# Field enhancement of trap emission by phonon-assisted tunnelling

**Lecturer.** An electron sits on a deep trap in the depletion region under a contact. We want the ratio of its emission rate in a field to its rate without one. For a strong field and a sufficiently deep trap the excess will be

$$G\simeq 2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar},\qquad \frac{e(F)}{e(0)}=1+G .$$

Here $q>0$ is the elementary charge, $F$ the magnitude of the field, $m$ the effective mass along the tunnelling path, and $e(F)$ the emission rate.

**Student.** Before I accept a formula, I want to know what goes into it.

**Lecturer.** Four premises.

1. The field is uniform. With $x$ measured from the trap along the force on the electron, the conduction-band edge is $-qFx$. The emitted electron feels no Coulomb potential from the trap.
2. The trap level lies at $-E_T$, so $E_T$ is its depth below the band edge at the trap.
3. Phonons lift the electron to an energy $-\varepsilon$. The supply of escape attempts per unit energy is $C\,e^{-(E_T-\varepsilon)/kT}$, with $C$ independent of $\varepsilon$ and $F$.
4. An attempt succeeds with probability $P(\varepsilon)$. Above the edge, $\varepsilon<0$, we set $P=1$. Below it, $0<\varepsilon\le E_T$, we use the WKB exponential with unit prefactor.

## From the barrier to an integral

**Student.** Then start with $P$. How wide is the barrier?

**Lecturer.** The electron at energy $-\varepsilon$ meets the band edge again where $-qFx=-\varepsilon$, at $x=\varepsilon/(qF)$. In between, the barrier height above its energy is $\varepsilon-qFx$, so

$$-\ln P=\frac{2}{\hbar}\int_0^{\varepsilon/(qF)}\!\sqrt{2m(\varepsilon-qFx)}\,dx=\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3\hbar qF}.$$

The integral of the square root is $\tfrac23\varepsilon^{3/2}/(qF)$, which gives the factor $\tfrac43$.

**Student.** And the unknown constant $C$?

**Lecturer.** It cancels. As $F\to0$, $P\to0$ for every $\varepsilon>0$. The integrand below the edge is bounded on a finite interval, so its integral vanishes too. What remains is

$$e(0)=C\int_{-\infty}^{0}e^{-(E_T-\varepsilon)/kT}\,d\varepsilon=C\,kT\,e^{-E_T/kT}.$$

The part above the edge is the same at any $F$. Dividing the full rate by $e(0)$ therefore gives $1+G$ with

$$G=\frac1{kT}\int_0^{E_T}e^{\varepsilon/kT}P(\varepsilon)\,d\varepsilon=\int_0^{E_T/kT}e^{\,y-Ky^{3/2}}\,dy,$$

where $y=\varepsilon/kT$ and

$$K=\frac{4\sqrt{2m}\,(kT)^{3/2}}{3\hbar qF}.$$

**Student.** The factor $e^{\varepsilon/kT}$ grows with depth. Are you claiming that deeper levels are easier to reach?

**Lecturer.** Yes, measured from the trap. A level further below the band edge is closer to the trap level, so the electron needs less energy from phonons. It pays with a thicker barrier. The two terms in the exponent are that gain and that cost.

## Where the characteristic field comes from

**Student.** So far I see $K$, but no $F_0$.

**Lecturer.** Write $f=F/F_0$. Squaring $K$ gives

$$K^2=\frac{32\,m(kT)^3}{9\hbar^2q^2F^2}=\frac{32}{9\cdot24}\,\frac1{f^2}=\frac{4}{27f^2},\qquad K=\frac{2}{3\sqrt3\,f}.$$

Now set $y=3f^2s^2$ with $s\ge0$. Then $dy=6f^2s\,ds$, and $Ky^{3/2}=2f^2s^3$. Hence

$$G=6f^2\int_0^{S}s\,e^{f^2h(s)}\,ds,\qquad h(s)=3s^2-2s^3,\qquad S=\frac1f\sqrt{\frac{E_T}{3kT}} .$$

No approximation has been made since the premises.

**Student.** Why that substitution, and not another?

**Lecturer.** It puts the maximum of the exponent at a fixed place. We have $h'(s)=6s(1-s)$, positive for $0<s<1$ and negative for $s>1$. If $S>1$, the interval contains a single maximum, at $s=1$. With $s=1+t$,

$$h=1-3t^2-2t^3 .$$

## The strong-field limit

**Student.** You are about to drop the cubic term. By what right?

**Lecturer.** By Laplace's method. Its conditions are a smooth exponent, one interior maximum with nonzero second derivative, and a factor that is continuous and nonzero there. All hold for fixed $S>1$ as $f\to\infty$. The quadratic term confines $t$ to a scale $1/f$. On that scale $f^2t^3$ is of order $1/f$ and tends to zero, while the factor $s$ tends to 1. The ends of the interval have $h<1$, so their contributions are exponentially smaller than the peak. Thus

$$G\simeq6f^2e^{f^2}\int_{-\infty}^{\infty}e^{-3f^2t^2}\,dt=6f^2e^{f^2}\sqrt{\frac{\pi}{3f^2}}=2\sqrt{3\pi}\,f\,e^{f^2}.$$

The sign $\simeq$ means that the ratio of the two sides tends to 1. Since $G\to\infty$, the full ratio $1+G$ has the same leading form.

**Student.** If $S$ is fixed while $f$ grows, the trap depth must grow as well. That sounds like cheating.

**Lecturer.** It states what "deep" means. From the definition of $S$, $E_T=3f^2S^2kT$. The condition $S>1$ is

$$E_T>\varepsilon^*\equiv3f^2kT,\qquad\text{or}\qquad F<F_0\sqrt{\frac{E_T}{3kT}} .$$

The energy $\varepsilon^*$ is the depth at which the integrand over $\varepsilon$ peaks. If $S<1$, the exponent rises all the way to $s=S$, which is the trap level itself. The peak used above is then outside the integral, and the formula does not follow.

**Student.** Heating the sample raises $F_0$, so $f$ falls and your enhancement falls. Does heat then slow the emission?

**Lecturer.** Compare the exponents. With $\beta=1/kT$ and with $E_T$, $m$ and $F$ held fixed, the exponent of $e(F)$ is $-\beta E_T+f^2$, where $f^2=(q\hbar F)^2\beta^3/(24m)$. Its slope gives an activation energy

$$-\frac{d}{d\beta}\left(-\beta E_T+f^2\right)=E_T-\frac{3f^2}{\beta}=E_T-\varepsilon^* .$$

This is positive under our condition, so the exponential factor in the rate grows on heating. The enhancement falls because $e(0)$ has the larger activation energy $E_T$.

## A model of the $Z_{1/2}$ level

**Student.** Put in numbers for $Z_{1/2}$ in n-type 4H-SiC.

**Lecturer.** Take $T=$ 400 K and $F=$ 0.1 V/nm. I represent $Z_{1/2}$ by one level with an assumed depth $E_T=$ 0.65 eV, and I assume a tunnelling mass of 0.4 free-electron masses. The depth is smaller than the band gap of 3.26 eV (compiled value, Deguchi 2016), so the level lies in the gap. The results below belong to this model.

| Quantity | Value |
|---|---|
| $kT$ | 34.5 meV |
| $F_0$ | 0.0718 V/nm |
| $f=F/F_0$ | 1.39 |
| $\varepsilon^*=3f^2kT$ | 0.200 eV |
| Tunnelling distance $\varepsilon^*/(qF)$ | 2.00 nm |
| Energy from phonons, $E_T-\varepsilon^*$ | 0.450 eV |
| Largest field with $S>1$ | 0.180 V/nm |

The chosen field is below the last entry, so the peak lies inside the integral. The strong-field formula gives

$$G\simeq2\sqrt{3\pi}\,f\,e^{f^2}=59.4 .$$

**Student.** Your $f$ is hardly infinite. Why should I trust that?

**Lecturer.** Test it against the integral it came from. Numerical integration of $e^{y-Ky^{3/2}}$ from 0 to $E_T/kT$, with the same inputs, gives $G=$ 57.4. The formula is 3.5 percent higher.

$F$ is now varied, with the temperature held at 400 K, the trap depth at 0.65 eV and the tunnelling mass at 0.4 free-electron masses, and $G$ is plotted from the full integral and from the strong-field formula. The two curves nearly coincide around the chosen field, but the formula rises well above the integral as $F$ approaches and passes 0.180 V/nm, where $S=1$ and the peak reaches the trap level.

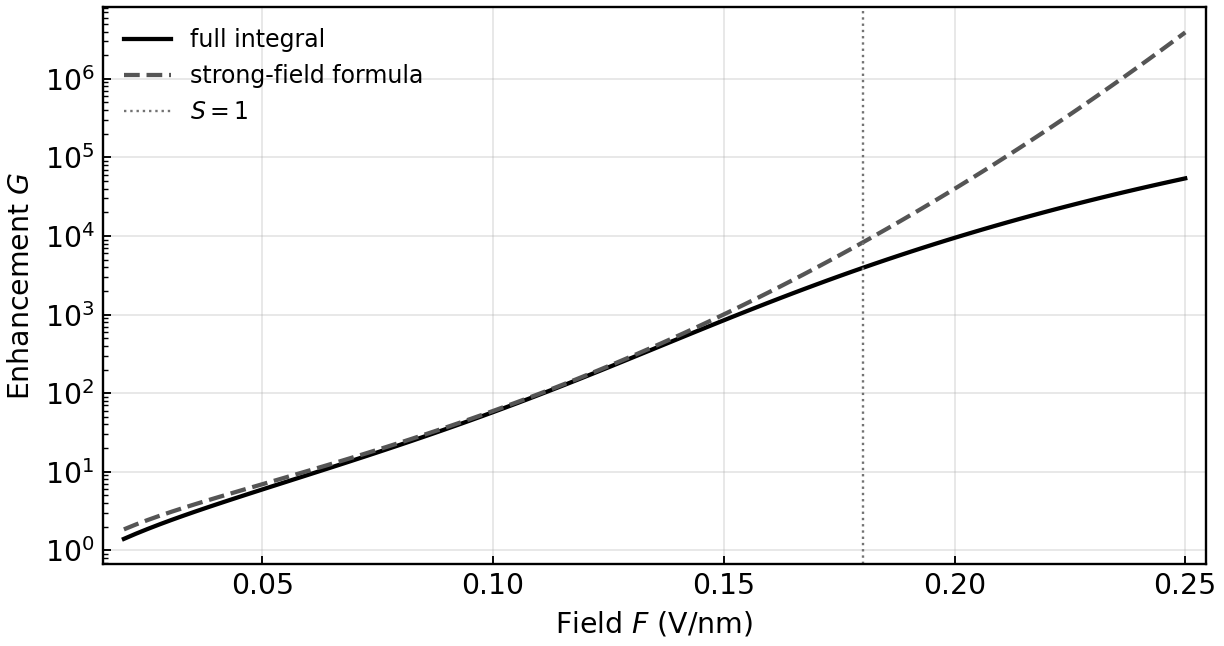

**Student.** So which number multiplies the zero-field rate?

**Lecturer.** The one from the full integral, with the emission over the band edge added: $e(F)/e(0)=1+G=$ 58.4.